\section{Misfit dislocation spacing at a partly relaxed epitaxial silicide interface}

\subsection*{Premises and notation}

A cubic silicide film lies on the (001) face of a silicon substrate, with the cube axes of the two crystals parallel. The interface is the plane $z=0$, and the unit vector $\hat{\mathbf z}$ along $[001]$ points into the film. The substrate has the diamond structure, whose translation lattice is face-centred cubic, and the film is taken to have a face-centred cubic translation lattice as well. The stress-free lattice parameters are $a_s$ for the substrate and $a_f$ for the film. The substrate is semi-infinite and its mean strain is zero. The film is continuous and laterally unbounded. Its mean in-plane lattice parameter $a_\parallel$ is the same in all in-plane directions unless stated otherwise.

The misfit $f$ and the residual in-plane strain $e$ are defined by
\begin{equation}\label{eq:def}
f=\frac{a_f-a_s}{a_s},\qquad e=\frac{a_\parallel-a_f}{a_f}.
\end{equation}
The strain is thus measured from the relaxed film and is positive in tension. The film is called coherent when $a_\parallel=a_s$ and fully relaxed when $a_\parallel=a_f$.

The misfit dislocations are straight and lie in the interface. An array is a set of parallel, equally spaced lines. Its spacing $p$ is measured along the in-plane unit normal $\mathbf n$ of the lines, and the line direction is $\boldsymbol\xi=\hat{\mathbf z}\times\mathbf n$. Between the lines the two crystals are in registry. The local displacements that bring this about are bounded and leave the mean lattice parameters unchanged. The spacing is treated as a continuous variable, so that numbers of atomic rows per period are mean values. Burgers vectors are expressed in the lattice of the substrate.

\subsection*{Problem 1. The mismatch left at the interface}

Express the mismatch $\delta=(a_\parallel-a_s)/a_s$ between the strained film and the substrate in terms of $f$ and $e$, and find the strain $e_c$ of a coherent film. For $f\neq0$, write $\delta$ and $e$ in terms of the degree of relaxation $R=(a_\parallel-a_s)/(a_f-a_s)$.

\paragraph{Solution.}
The definitions \eqref{eq:def} give $a_f=(1+f)a_s$ and $a_\parallel=(1+e)a_f$. Their product is
\begin{equation}\label{eq:delta}
1+\delta=(1+f)(1+e),\qquad\text{so that}\qquad \delta=f+e+fe .
\end{equation}
A coherent film has $\delta=0$, and its strain is therefore
\begin{equation}\label{eq:ec}
e_c=-\frac{f}{1+f}=-f+\frac{f^2}{1+f}.
\end{equation}
A coherent film is in tension for $f<0$ and in compression for $f>0$. With Eq.~\eqref{eq:ec} the mismatch can be written $\delta=(1+f)(e-e_c)$: it is proportional to the part of the coherent strain that has been removed.

Dividing the numerator and the denominator of $R$ by $a_s$ gives $R=\delta/f$. Solving Eq.~\eqref{eq:delta} for $e$ gives $e=(\delta-f)/(1+f)$, and hence
\begin{equation}\label{eq:R}
\delta=Rf,\qquad e=(1-R)\,e_c .
\end{equation}
The coherent film has $R=0$, the fully relaxed film has $R=1$, and a partly relaxed film lies between them.

\subsection*{Problem 2. Counting atomic rows}

A (001) plane of a face-centred cubic lattice is a square net with sides along $[110]$ and $[\bar110]$. Consider the rows of lattice points parallel to $[\bar110]$ on the two sides of the interface. Suppose that every row that finds no partner in the other crystal marks one dislocation. Find the spacing of these dislocations, and decide which crystal holds the unpaired rows.

\paragraph{Solution.}
The rows are a distance $d_s=a_s/\sqrt2$ apart in the substrate and a distance $d_\parallel=(1+\delta)d_s$ apart in the film. A length $L$ along $[110]$ contains $L/d_s$ substrate rows and $L/d_\parallel$ film rows. The difference is
\begin{equation}\label{eq:eta}
\frac{L}{d_s}-\frac{L}{d_\parallel}=\frac{L}{d_s}\,\eta,\qquad \eta\equiv\frac{\delta}{1+\delta}.
\end{equation}
One period of the array is the length over which this difference reaches one in magnitude. It follows that
\begin{equation}\label{eq:vernier}
p=\frac{d_s}{|\eta|}=\frac{d_\parallel}{|\delta|}.
\end{equation}
The numbers of film rows and of substrate rows in one period are
\begin{equation}\label{eq:rows}
N_f=\frac{p}{d_\parallel}=\frac{1}{|\delta|},\qquad N_s=\frac{p}{d_s}=\frac{1+\delta}{|\delta|},
\end{equation}
and their difference is $N_f-N_s=-\operatorname{sgn}\delta$. For $\delta<0$ the film holds one extra row per period, and for $\delta>0$ the substrate does. By Eq.~\eqref{eq:R}, $\delta$ has the sign of $f$ whenever $R>0$. The side on which the extra rows lie is thus fixed by the sign of the misfit throughout the relaxation.

\subsection*{Problem 3. Two perpendicular arrays with general Burgers vectors}

Let the disregistry $\mathbf U(\mathbf r)$ be the displacement of the film lattice site at the in-plane position $\mathbf r$ from the substrate site with which it would be paired in a coherent film. Define the Burgers vector $\mathbf b$ of a line as the step of $\mathbf U$ on crossing that line in the direction $\mathbf n$, and resolve it as
\begin{equation}\label{eq:b}
\mathbf b=b_e\,\mathbf n+b_s\,\boldsymbol\xi+b_z\,\hat{\mathbf z}.
\end{equation}
Here $b_e$ is the in-plane edge component, $b_s$ the screw component and $b_z$ the edge component normal to the interface. The interface holds two arrays, $k=1,2$, with $\mathbf n_2=\hat{\mathbf z}\times\mathbf n_1$. All lines of one array have the same $b_e$, while $b_s$ and $b_z$ may vary from line to line. Find the spacings, and determine what the components $b_s$ and $b_z$ do to the film.

\paragraph{Solution.}
Apart from the bounded local displacements, the film site paired with the substrate site $\mathbf r_0$ lies at $\mathbf r=(1+\delta)\mathbf r_0$. The mean disregistry is therefore $\mathbf U=\mathbf r-\mathbf r_0=\eta\,\mathbf r$, and along a long in-plane vector $\mathbf v$ it grows by $\eta\,\mathbf v$.

The same growth can be counted line by line, because the crystals are in registry between the lines. The vector $\mathbf v$ crosses $(\mathbf n_k\cdot\mathbf v)/p_k$ lines of array $k$, counted with sign, and each crossing adds on average the mean Burgers vector $\bar{\mathbf b}_k$ of that array. Equating the two counts gives the Frank--Bilby condition for this interface,
\begin{equation}\label{eq:FB}
\sum_{k=1}^{2}\bar{\mathbf b}_k\,\frac{\mathbf n_k\cdot\mathbf v}{p_k}=\eta\,\mathbf v .
\end{equation}
Both sides are linear in $\mathbf v$, so it is enough to take $\mathbf v$ along $\mathbf n_1$ and along $\mathbf n_2$. Since the two normals are perpendicular, each choice removes one array from the sum and leaves $\bar{\mathbf b}_k/p_k=\eta\,\mathbf n_k$. For each array the three components of this equation are
\begin{equation}\label{eq:comp}
\frac{b_e}{p}=\eta,\qquad \bar b_s=0,\qquad \bar b_z=0 .
\end{equation}
The first equation requires $b_e$ to have the sign of $\delta$. With $b_{\rm edge}=|b_e|=|\mathbf b\cdot\mathbf n|$ it gives
\begin{equation}\label{eq:p}
p=\frac{b_{\rm edge}}{|\eta|}=b_{\rm edge}\,\frac{1+\delta}{|\delta|}.
\end{equation}
Equation~\eqref{eq:vernier} is the special case $b_{\rm edge}=d_s$.

To find the effect of the other two components, drop the requirement that the crystal axes stay parallel and the film stay free of shear. Take $x$ along $\mathbf n_1$ and $y$ along $\mathbf n_2$, so that $\boldsymbol\xi_1$ points along $+y$ and $\boldsymbol\xi_2$ along $-x$. The left side of Eq.~\eqref{eq:FB} then gives the mean gradient
\begin{equation}\label{eq:grad}
\frac{\partial(U_x,U_y,U_z)}{\partial(x,y)}=
\begin{pmatrix}
b_{e,1}/p_1 & -\bar b_{s,2}/p_2\\
\bar b_{s,1}/p_1 & b_{e,2}/p_2\\
\bar b_{z,1}/p_1 & \bar b_{z,2}/p_2
\end{pmatrix}.
\end{equation}
To first order in its entries, the two diagonal elements are the stretches of the film lattice relative to the substrate lattice along $x$ and $y$. The screw components form the off-diagonal in-plane elements, whose symmetric part is a shear and whose antisymmetric part is a rotation about $\hat{\mathbf z}$. The third row tilts the film lattice, with the slope $\bar b_z/p$ along the normal of each array.

To this order neither $b_s$ nor $b_z$ changes the stretches along $x$ and $y$, and each array sets the stretch along its own normal. If the residual strains along $\mathbf n_1$ and $\mathbf n_2$ differ, Eq.~\eqref{eq:p} holds for each array separately, with $e$ taken along the normal of that array.

\subsection*{Problem 4. Edge components on the (001) interface}

Consider four model arrays. Types A, B and C have lines along $[\bar110]$ and the Burgers vectors $\frac12a_s[110]$, $\frac12a_s[101]$ and $\frac14a_s[111]$, respectively. Type D has lines along $[010]$ and the Burgers vector $\frac12a_s[101]$. The vectors of types A, B and D are lattice translations. The vector of type C joins the two sublattices of the diamond structure, and it is admitted on the premise that the states of registry on the two sides of such a line are equivalent. Resolve each vector according to Eq.~\eqref{eq:b}, show how Eq.~\eqref{eq:comp} can be met, and compare the spacings at equal mismatch.

\paragraph{Solution.}
For types A, B and C the unit vectors are $\mathbf n=[110]/\sqrt2$ and $\boldsymbol\xi=[\bar110]/\sqrt2$. For type D they are $\mathbf n=[100]$ and $\boldsymbol\xi=[010]$. The scalar products with $\mathbf b$ are as follows.
\begin{center}
\begin{tabular}{ccccc}
\hline
Type & $\mathbf b/a_s$ & $b_e/a_s$ & $b_s/a_s$ & $b_z/a_s$\\
\hline
A & $\frac12[110]$ & $1/\sqrt2$ & $0$ & $0$\\
B & $\frac12[101]$ & $1/(2\sqrt2)$ & $-1/(2\sqrt2)$ & $1/2$\\
C & $\frac14[111]$ & $1/(2\sqrt2)$ & $0$ & $1/4$\\
D & $\frac12[101]$ & $1/2$ & $0$ & $1/2$\\
\hline
\end{tabular}
\end{center}
These vectors have $b_e>0$ and serve for $\delta>0$. For $\delta<0$ each of them is reversed. In every case the second array follows from the first by a quarter turn about $\hat{\mathbf z}$.

Type A satisfies $\bar b_s=\bar b_z=0$ as it stands. The other types satisfy it if the listed vector alternates from line to line with a partner that has the same $b_e$ and the opposite $b_s$ and $b_z$. The partners are $\frac12a_s[01\bar1]$ for type B, $\frac14a_s[11\bar1]$ for type C and $\frac12a_s[10\bar1]$ for type D.

At equal mismatch, Eq.~\eqref{eq:p} makes the spacing proportional to $b_{\rm edge}$, so that
\begin{equation}\label{eq:ratio}
p_{\rm B}=p_{\rm C}=\frac{p_{\rm A}}{2},\qquad p_{\rm D}=\frac{p_{\rm A}}{\sqrt2}.
\end{equation}
The factor of two arises because a vector of type B or C and its partner add up to one vector of type A. Types A, B and D have Burgers vectors of the same length and three different spacings. Types B and C have Burgers vectors of different lengths and the same spacing. The spacing thus fixes the ratio $b_{\rm edge}/|\eta|$ and leaves the length of $\mathbf b$ undetermined.

\subsection*{Problem 5. The first-order law and the coherent limit}

Write the spacing in terms of the residual strain and reduce it to first order in $f$ and $e$. Locate its divergence. Find the relative difference between the first-order and the unexpanded spacing as a function of $R$.

\paragraph{Solution.}
Inserting $\delta=(1+f)(e-e_c)$ and $1+\delta=(1+f)(1+e)$ into Eq.~\eqref{eq:p} gives the unexpanded spacing
\begin{equation}\label{eq:pe}
p=b_{\rm edge}\,\frac{1+e}{|e-e_c|}.
\end{equation}
For the expansion it is convenient to use the signed quantity $\eta=b_e/p$, which is smooth at $f=e=0$:
\begin{equation}\label{eq:series}
\eta=1-\frac{1}{(1+f)(1+e)}=(f+e)-(f^2+fe+e^2)+\dots
\end{equation}
Keeping the linear term gives the first-order law for each array,
\begin{equation}\label{eq:main}
\boxed{\,p\simeq p_{\rm lin}=\frac{b_{\rm edge}}{|f+e|}\,}
\end{equation}
In a partly relaxed film $e$ and $f$ have opposite signs, by Eqs.~\eqref{eq:ec} and \eqref{eq:R}. The elastic strain then takes up one part of the misfit, and the dislocations take up the remainder $f+e$. For a fully relaxed film, $e=0$ and $p_{\rm lin}=b_{\rm edge}/|f|$.

The first-order spacing diverges at $e=-f$, which is the coherent strain to first order: a coherent interface contains no misfit dislocations. The unexpanded spacing \eqref{eq:pe} diverges at $e=e_c$. By Eq.~\eqref{eq:ec} the two strains differ by the second-order amount $f^2/(1+f)$.

To compare the two spacings, use Eq.~\eqref{eq:R}, which gives $f+e=f(R+f)/(1+f)$ and $p=b_{\rm edge}(1+Rf)/(R|f|)$. For $0<R\le1$ and $R+f>0$ it follows that
\begin{equation}\label{eq:err}
\frac{p}{p_{\rm lin}}-1=\frac{(1+Rf)(R+f)}{R(1+f)}-1=\frac{f\,(1-R+R^2+Rf)}{R\,(1+f)}.
\end{equation}
On this interval $1-R+R^2$ lies between $3/4$ and $1$, so for small misfit the relative difference is of order $|f|/R$. The first-order law therefore gives the spacing with a small relative error when $|f|\ll R\le1$. At full relaxation the right side of Eq.~\eqref{eq:err} reduces to $f$, and
\begin{equation}\label{eq:full}
p=(1+f)\,\frac{b_{\rm edge}}{|f|}\qquad(e=0).
\end{equation}

\subsection*{Problem 6. The same law from the elastic field}

Treat film and substrate as linear isotropic elastic media with a common shear modulus $\mu$ and Poisson ratio $\nu$. In an unbounded medium, a dislocation along the $y$ axis with Burgers vector $b_e\hat{\mathbf x}$, in the sign convention of Problem~3, is in plane strain and has the Volterra stress field
\begin{equation}\label{eq:volterra}
\sigma_{xx}=D\,\frac{z(3x^2+z^2)}{r^4},\quad
\sigma_{zz}=D\,\frac{z(z^2-x^2)}{r^4},\quad
\sigma_{xz}=D\,\frac{x(z^2-x^2)}{r^4},
\end{equation}
where $r^2=x^2+z^2$ and $D=\mu b_e/[2\pi(1-\nu)]$. Add an array of such lines to a coherent film, and compute the mean strain that remains in the film.

\paragraph{Solution.}
Place the lines at $x=mp$, with $m$ running over the integers, and sum them in symmetric pairs. The average of the summed field over one period equals $1/p$ times the integral of the field of a single line over all $x$. The shear stress is odd in $x$ and has zero mean. The antiderivatives of $\sigma_{xx}/D$ and $\sigma_{zz}/D$ with respect to $x$ are $2\arctan(x/z)-xz/r^2$ and $xz/r^2$, respectively. For $z\neq0$ the averages are therefore
\begin{equation}\label{eq:mean}
\langle\sigma_{xx}\rangle=\frac{2\pi D}{p}\operatorname{sgn}z=\frac{\mu b_e}{(1-\nu)p}\operatorname{sgn}z,\qquad
\langle\sigma_{zz}\rangle=\langle\sigma_{xz}\rangle=0 .
\end{equation}
Hooke's law in plane strain, $\varepsilon_{xx}=[(1-\nu)\sigma_{xx}-\nu\sigma_{zz}]/(2\mu)$, turns this into
\begin{equation}\label{eq:jump}
\langle\varepsilon_{xx}\rangle=\frac{b_e}{2p}\operatorname{sgn}z .
\end{equation}
The mean strain is uniform on each side and jumps by $b_e/p$ across the interface. Both elastic constants have cancelled.

Two boundary conditions remain. First, the substrate has zero mean strain. This is met by adding to the whole body the uniform strain $\varepsilon_{xx}=b_e/(2p)$, with $\varepsilon_{yy}=0$ and $\sigma_{zz}=0$, which raises the contribution in the film to $b_e/p$. Second, the top surface of the film is free of traction. By Eq.~\eqref{eq:mean} the tractions to be cancelled there are periodic with zero mean. The equations of elasticity are linear and invariant under translation along $x$, so the correcting field has zero mean as well. The perpendicular array causes no displacement along $x$ and adds nothing to $\varepsilon_{xx}$.

In linear theory the coherent film starts from the strain $-f$. With the array its mean strain is
\begin{equation}\label{eq:elastic}
e=-f+\frac{b_e}{p}.
\end{equation}
Solving for $p$ reproduces Eq.~\eqref{eq:main}. The film thickness has dropped out, so at given $f$ and $e$ the spacing does not depend on it.

\subsection*{Problem 7. A change of temperature at fixed dislocation content}

Let the expansion coefficients $\alpha_f=d\ln a_f/dT$ and $\alpha_s=d\ln a_s/dT$ be constant. A film is fully relaxed at the temperature $T_1$ and is then brought to $T_0$, while no dislocation is created, removed or moved relative to the substrate lattice. Find its strain and its dislocation spacing at $T_0$.

\paragraph{Solution.}
The spacing and the Burgers vector both scale with $a_s$, so the ratio $b_e/p$ stays constant. By Eq.~\eqref{eq:comp}, $\eta$ is then constant, and so is $\delta$. According to Eq.~\eqref{eq:delta} the product $(1+f)(1+e)$ keeps the value $1+f(T_1)$ that it had in the relaxed state. Integrating the expansion coefficients gives
\begin{equation}\label{eq:fT}
1+f(T_1)=[1+f(T_0)]\exp[(\alpha_f-\alpha_s)(T_1-T_0)].
\end{equation}
The strain at $T_0$ is consequently
\begin{equation}\label{eq:eT}
e(T_0)=\exp[(\alpha_f-\alpha_s)(T_1-T_0)]-1\simeq(\alpha_f-\alpha_s)(T_1-T_0).
\end{equation}
The spacing follows from Eq.~\eqref{eq:pe} or Eq.~\eqref{eq:main}, with $f$ and $e$ both taken at $T_0$. To first order $f(T_0)+e(T_0)=f(T_1)$: the changes of misfit and strain cancel in their sum. The spacing of such an array is thus set by the misfit at the temperature at which the film relaxed.

\subsection*{Problem 8. Partly relaxed states of a model disilicide}

Represent CoSi$_2$ on Si(001) by a model that obeys the premises above. At $T_0=293$~K it has the assumed substrate lattice parameter $a_s=0.54$~nm and the assumed misfit $f=-1.2\,\%$. Its film has the assumed expansion coefficient $\alpha_f=10$~ppm/K. For the substrate take the compiled value for silicon at $T_0$, $\alpha_s=2.6$~ppm/K (Kaye and Laby Online, NPL), and assume that it is constant. All results that follow from these parameters are those of the model, and are not measured properties of CoSi$_2$.

For arrays of type A, find (a) the strain and the spacing at $R=0.1$, $0.5$ and $0.9$, and (b) the state at $T_0$ of a film that was fully relaxed at $T_1=800$~K and cooled at fixed dislocation content.

\paragraph{Solution.}
(a) The edge component is $b_{\rm edge}=a_s/\sqrt2=0.382$~nm. By Eq.~\eqref{eq:ec} the coherent film has the tensile strain $e_c=1.215\,\%$. Equation~\eqref{eq:R} gives the residual strain, Eqs.~\eqref{eq:main} and \eqref{eq:pe} give the two spacings, and Eq.~\eqref{eq:err} gives their relative difference.
\begin{center}
\begin{tabular}{ccccc}
\hline
$R$ & $e$ (\%) & $p_{\rm lin}$ (nm) & $p$ (nm) & $p/p_{\rm lin}-1$ (\%)\\
\hline
$0.1$ & $1.09$ & $357$ & $318$ & $-11.0$\\
$0.5$ & $0.607$ & $64.4$ & $63.3$ & $-1.81$\\
$0.9$ & $0.121$ & $35.4$ & $35.0$ & $-1.21$\\
\hline
\end{tabular}
\end{center}
The lines move closer together as the tension is relieved. The first-order law overestimates the spacing in all three states, and its relative error is largest in the state nearest to coherence.

The plot below shows $p$ and $p_{\rm lin}$ against $R$ on logarithmic axes, for type A arrays with $a_s=0.54$ nm and $f=-1.2\,\%$. The unexpanded spacing falls nearly as $1/R$ to $31.4$ nm at full relaxation, and the first-order law follows it closely for $R\gg|f|$. Towards coherence the curves separate, because $p_{\rm lin}$ diverges already at $R=|f|=0.012$, just left of the plotted range, whereas $p$ diverges only at $R=0$.

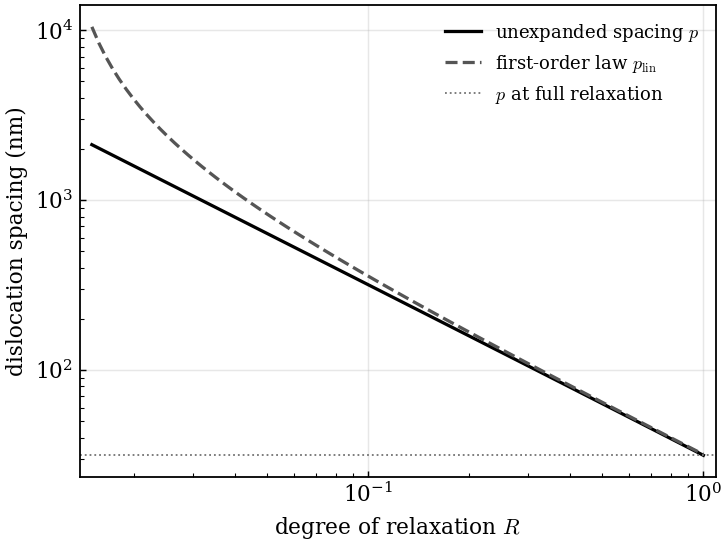

(b) Equation~\eqref{eq:eT} gives the tensile strain $e=0.376\,\%$ after cooling. The sum that enters the first-order law is then $f+e=-0.824\,\%$, and the spacing is $p_{\rm lin}=46.3$~nm. The unexpanded value is $p=45.7$~nm. Referred to the misfit at $T_0$, the degree of relaxation is $R=\delta/f=0.69$. The model film that was fully relaxed at $T_1$ is therefore partly relaxed at $T_0$.

\subsection*{Problem 9. Fully relaxed CoSi$_2$ on Si(001)}

Let the model film of Problem~8 be fully relaxed at $T_0$. Find the spacing for each of the four types of array, and the length of dislocation line per unit area of interface. Determine the number of atomic rows per period for type A, and the tilt that one array of type C would cause if its vectors did not alternate.

\paragraph{Solution.}
Full relaxation means $e=0$, so that $\delta=f$ and $a_\parallel=a_f=0.5335$~nm. Equation~\eqref{eq:main} becomes $p_{\rm lin}=b_{\rm edge}/|f|$, with the edge components of Problem~4, and Eq.~\eqref{eq:full} gives the unexpanded spacing. One array contributes the line length $1/p$ per unit area, so the square network of two arrays has $\Lambda=2/p$.
\begin{center}
\begin{tabular}{ccccc}
\hline
Type & $b_{\rm edge}$ (nm) & $p_{\rm lin}$ (nm) & $p$ (nm) & $\Lambda$ (nm$^{-1}$)\\
\hline
A & $0.382$ & $31.8$ & $31.4$ & $0.0636$\\
B, C & $0.191$ & $15.9$ & $15.7$ & $0.127$\\
D & $0.270$ & $22.5$ & $22.2$ & $0.0900$\\
\hline
\end{tabular}
\end{center}
In every row $p/p_{\rm lin}-1=f=-1.2\,\%$, and the spacings stand in the ratios \eqref{eq:ratio}. The spacing of type A is smaller than in any of the partly relaxed states of Problem~8, because the dislocations now take up the whole misfit.

Since $\delta<0$, the extra rows lie in the film. By Eq.~\eqref{eq:rows}, one period of a type A array holds on average $N_f=83.3$ film rows over $N_s=82.3$ substrate rows. If all lines of a type C array had the same $b_z$, Eq.~\eqref{eq:grad} would give the film lattice a tilt whose slope is, to first order, $|b_z|/p_{\rm lin}=|f|/\sqrt2=0.849\,\%$. With alternating vectors the tilt vanishes and the first-order spacing is the same.

The fully relaxed model of CoSi$_2$ on Si(001), with lines along the two in-plane $\langle110\rangle$ directions, thus has the first-order spacing
\begin{equation}\label{eq:final}
p_{\rm lin}=
\begin{cases}
\dfrac{a_s}{\sqrt2\,|f|}=31.8~\text{nm} & \text{for in-plane }\mathbf b=\frac12a_s\langle110\rangle,\\[2ex]
\dfrac{a_s}{2\sqrt2\,|f|}=15.9~\text{nm} & \text{for inclined }\mathbf b=\frac12a_s\langle101\rangle\text{ or }\frac14a_s\langle111\rangle .
\end{cases}
\end{equation}